\section*{Interstitial screening by a Si:C layer: a wrong attempt and its repair}

The attempt below is wrong: it treats carbon as a trap that never fills. The quantity sought is the fraction $T$ of an injected dose of silicon self-interstitials that crosses a carbon-rich epitaxial layer.

\subsection*{Model}

\begin{itemize}
\item The layer occupies $0<x<d$, with $d=20$~nm. It holds immobile carbon at the uniform density $N=10^{19}\ \mathrm{cm^{-3}}$.
\item Free interstitials have density $c(x,t)\ge 0$, constant diffusivity $D$ and flux $-D\,\partial_x c$. Empty traps have density $n(x,t)$. At $t=0$, $c=0$ and $n=N$.
\item Each carbon atom is assumed to bind one interstitial irreversibly and to be inert afterwards. No other reaction creates or removes interstitials inside the layer.
\item Empty traps act independently and capture at the steady diffusion-limited (Smoluchowski) rate $knc$ per unit volume, where $k=4\pi rD$. The capture radius is assumed to be $r=0.5$~nm.
\item A pulse of finite duration delivers a net dose through $x=0$, assumed to be $\Phi_{\mathrm{in}}=10^{14}\ \mathrm{cm^{-2}}$. The face $x=d$ is a perfect sink, $c(d,t)=0$, so the layer drains and $c\to0$ as $t\to\infty$.
\end{itemize}

All results belong to this model. The free interstitials obey
\begin{equation}
\partial_t c = D\,\partial_x^2 c - knc .
\label{eq:balance}
\end{equation}
Define the dimensionless exposure $u$ and the net dose $\Phi$ that passes depth $x$:
\begin{equation}
u(x)=k\int_0^\infty c\,dt,\qquad
\Phi(x)=-D\int_0^\infty \partial_x c\,dt=-\frac{1}{4\pi r}\frac{du}{dx}.
\label{eq:defs}
\end{equation}
Then $u(d)=0$, $\Phi(0)=\Phi_{\mathrm{in}}$, $\Phi(d)=\Phi_{\mathrm{out}}$ and $T=\Phi_{\mathrm{out}}/\Phi_{\mathrm{in}}$. Integrate \eqref{eq:balance} over all time. The left side gives zero, because $c$ vanishes at both ends of the interval:
\begin{equation}
\frac{1}{4\pi r}\frac{d^2u}{dx^2}=\int_0^\infty knc\,dt .
\label{eq:integrated}
\end{equation}
The right side is the final density of captured interstitials.

\subsection*{The attempt (wrong)}

Set the trap density equal to the carbon density throughout the pulse:
\begin{equation}
n(x,t)=N \qquad \text{(wrong)}.
\label{eq:fault}
\end{equation}
The right side of \eqref{eq:integrated} becomes $Nu$, so
\begin{equation}
\frac{d^2u}{dx^2}=\frac{u}{L^2},\qquad L=\frac{1}{\sqrt{4\pi rN}}=3.99\ \mathrm{nm}.
\label{eq:linear}
\end{equation}
The solution that vanishes at the sink is $u\propto\sinh[(d-x)/L]$. By \eqref{eq:defs}, $\Phi\propto\cosh[(d-x)/L]$, and the transmitted fraction is
\begin{equation}
T_0=\frac{1}{\cosh\lambda},\qquad \lambda=\frac{d}{L}=5.01.
\label{eq:T0}
\end{equation}
This gives $T_0=0.0133$ and the \textbf{wrong answer}
\begin{equation}
\Phi_{\mathrm{out}}=T_0\,\Phi_{\mathrm{in}}=1.33 \times 10^{12}\ \mathrm{cm^{-2}}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

Count the atoms. According to \eqref{eq:wrong} the layer retains $9.87 \times 10^{13}\ \mathrm{cm^{-2}}$ interstitials. Its whole carbon dose is
\begin{equation}
Nd=2.00 \times 10^{13}\ \mathrm{cm^{-2}}.
\end{equation}
Each carbon atom would hold $4.93$ interstitials on average, against a capacity of one.

The local count is worse. In the attempt the captured density is $Nu$, so $u$ is the number of captures per carbon atom. At the entrance face,
\begin{equation}
u(0)=\frac{\Phi_{\mathrm{in}}}{NL}\tanh\lambda=25.1.
\end{equation}
The form of \eqref{eq:T0} gives the same warning. A fraction $T_0<1$ independent of dose makes the retained dose grow without bound as $\Phi_{\mathrm{in}}$ grows, although the number of traps is finite.

\subsection*{The faulty line}

The fault is \eqref{eq:fault}; the algebra after it is sound. The rate $knc$ contains the density of \emph{empty} traps, and every capture removes one:
\begin{equation}
\partial_t n=-knc .
\label{eq:traps}
\end{equation}
Equation \eqref{eq:fault} keeps the loss of interstitials in \eqref{eq:balance} and drops the equal loss of traps.

\subsection*{Mended derivation}

At fixed $x$, \eqref{eq:traps} integrates to a final empty-trap density $Ne^{-u}$. The captured density is therefore
\begin{equation}
\int_0^\infty knc\,dt=N\left(1-e^{-u}\right),
\end{equation}
which stays below $N$. Measure distance from the sink by $y=(d-x)/L$, and scale doses as $q=\Phi/(NL)$. Equations \eqref{eq:defs} and \eqref{eq:integrated} become
\begin{equation}
\frac{d^2u}{dy^2}=1-e^{-u},\qquad q=\frac{du}{dy},
\label{eq:mended}
\end{equation}
with $u=0$, $q=q_{\mathrm{out}}$ at $y=0$ and $q=q_{\mathrm{in}}$ at $y=\lambda$. Neither $D$ nor the shape of the pulse appears, so $T$ depends on $q_{\mathrm{in}}$ and $\lambda$ alone.

Multiply the first equation of \eqref{eq:mended} by $du/dy$ and integrate from the sink:
\begin{equation}
q^2=q_{\mathrm{out}}^2+2g(u),\qquad g(u)=u-1+e^{-u}.
\label{eq:first}
\end{equation}
The entrance exposure $u_0$ thus solves $g(u_0)=s$, where $s=(q_{\mathrm{in}}^2-q_{\mathrm{out}}^2)/2$. With $W_0$ the principal branch of the Lambert function, the positive root is
\begin{equation}
u_0=1+s+W_0\!\left(-e^{-1-s}\right).
\label{eq:u0}
\end{equation}
Since $dy=du/q$, the thickness fixes the transmitted dose through
\begin{equation}
\lambda=\int_0^{u_0}\frac{du}{\sqrt{q_{\mathrm{out}}^2+2g(u)}} .
\label{eq:result}
\end{equation}
At fixed $q_{\mathrm{in}}$, raising $q_{\mathrm{out}}$ lowers both $u_0$ and the integrand. The integral falls from infinity at $q_{\mathrm{out}}\to0$ to zero at $q_{\mathrm{out}}=q_{\mathrm{in}}$. Hence \eqref{eq:result} has one root, and $T=q_{\mathrm{out}}/q_{\mathrm{in}}$.

\paragraph{Sign of the error.}
For $u>0$, $g'(u)=1-e^{-u}<u$, so $2g(u)<u^2$ and $u_0^2>q_{\mathrm{in}}^2-q_{\mathrm{out}}^2$. Then \eqref{eq:result} gives
\begin{equation}
\lambda>\operatorname{arsinh}\frac{u_0}{q_{\mathrm{out}}}>\operatorname{arcosh}\frac{q_{\mathrm{in}}}{q_{\mathrm{out}}},
\label{eq:sign}
\end{equation}
that is, $T>1/\cosh\lambda$. The attempt underestimates the leakage at every positive dose.

\paragraph{Small dose.}
By \eqref{eq:first}, $2g(u_0)<q_{\mathrm{in}}^2$, so $q_{\mathrm{in}}\ll1$ implies $u_0\ll1$. In this limit $2g(u)\to u^2$, both inequalities in \eqref{eq:sign} become equalities, and $T\to T_0$. The decay length $L$ and the fraction $1/\cosh(d/L)$ are thus recovered for $\Phi_{\mathrm{in}}\ll NL$. Here $NL=3.99 \times 10^{12}\ \mathrm{cm^{-2}}$, smaller than the carbon dose by the factor $\lambda$.

\paragraph{Large dose.}
Integrating \eqref{eq:mended} across the layer gives the atom count
\begin{equation}
\Phi_{\mathrm{out}}=\Delta+\Phi_{\mathrm{e}},\qquad
\Delta=\Phi_{\mathrm{in}}-Nd,\qquad
\Phi_{\mathrm{e}}=NL\int_0^\lambda e^{-u}\,dy ,
\label{eq:count}
\end{equation}
where $\Phi_{\mathrm{e}}$ is the dose of traps left empty. Because $d^2u/dy^2\ge0$, we have $u\ge q_{\mathrm{out}}y$, and so $0<\Phi_{\mathrm{e}}<NL/q_{\mathrm{out}}=(NL)^2/\Phi_{\mathrm{out}}$. Insert this in \eqref{eq:count} and solve the quadratic inequality:
\begin{equation}
\Delta<\Phi_{\mathrm{out}}<\frac{\Delta+\sqrt{\Delta^2+4(NL)^2}}{2}.
\label{eq:bounds}
\end{equation}
For $\Delta\gg NL$ the bounds close, and $T\simeq1-Nd/\Phi_{\mathrm{in}}$. The layer then subtracts its carbon dose from the pulse, and the capture radius drops out.

\subsection*{Size of the error}

For the stated pulse $q_{\mathrm{in}}=25.1$. Solving \eqref{eq:u0} and \eqref{eq:result} gives $q_{\mathrm{out}}=20.1$, so
\begin{equation}
T=0.802,\qquad \Phi_{\mathrm{out}}=8.02 \times 10^{13}\ \mathrm{cm^{-2}}.
\end{equation}
The bounds \eqref{eq:bounds} confirm this, placing $T$ between $0.800$ and $0.802$. The layer retains $1.98 \times 10^{13}\ \mathrm{cm^{-2}}$ interstitials, which fill $99.0$\,\% of its traps, so the atom count is now respected. The wrong answer \eqref{eq:wrong} is too small by a factor of $60.3$.

The same equations give, for the same layer at other doses:

\begin{center}
\begin{tabular}{cccc}
\hline
$\Phi_{\mathrm{in}}$ ($\mathrm{cm^{-2}}$) & $\Phi_{\mathrm{in}}/(Nd)$ & $T$ & $T/T_0$ \\
\hline
$10^{11}$ & $0.0050$ & $0.0134$ & $1.01$ \\
$10^{12}$ & $0.050$ & $0.0145$ & $1.09$ \\
$10^{13}$ & $0.50$ & $0.0413$ & $3.10$ \\
$2 \times 10^{13}$ & $1.0$ & $0.175$ & $13.2$ \\
$10^{14}$ & $5.0$ & $0.802$ & $60.3$ \\
\hline
\end{tabular}
\end{center}

At half the carbon dose the attempt passes the overall atom count, yet its leakage is already too small by more than a factor of two. The condition $\Phi_{\mathrm{in}}<Nd$ is therefore not sufficient for \eqref{eq:T0}.

The injected dose $\Phi_{\mathrm{in}}$ is varied in the figure, which shows $T$ from \eqref{eq:result} at fixed $d=20$~nm, $N=10^{19}\ \mathrm{cm^{-3}}$ and $r=0.5$~nm, together with the larger of its two lower bounds, $T_0$ and $1-Nd/\Phi_{\mathrm{in}}$. The transmitted fraction stays near the attempt's constant $T_0=0.0133$ only for $\Phi_{\mathrm{in}}\ll NL$. It rises steeply around the carbon dose $Nd$ as the traps fill, and then approaches $1-Nd/\Phi_{\mathrm{in}}$.

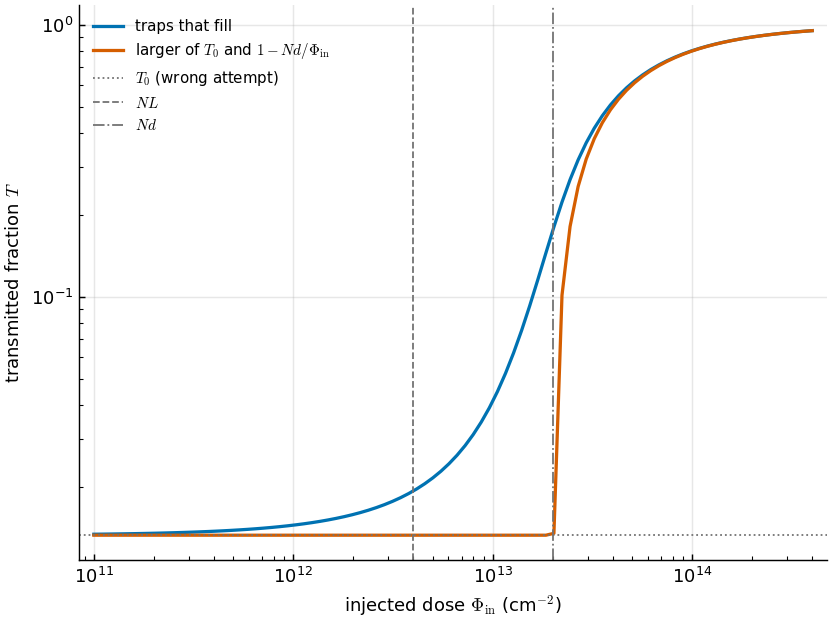

To hold the full pulse to the fraction $0.0133$ that the attempt promised, put $q_{\mathrm{out}}=0.0133\,q_{\mathrm{in}}$ in \eqref{eq:u0} and \eqref{eq:result}. At the same carbon density the layer must then be $105$~nm thick instead of $20$~nm.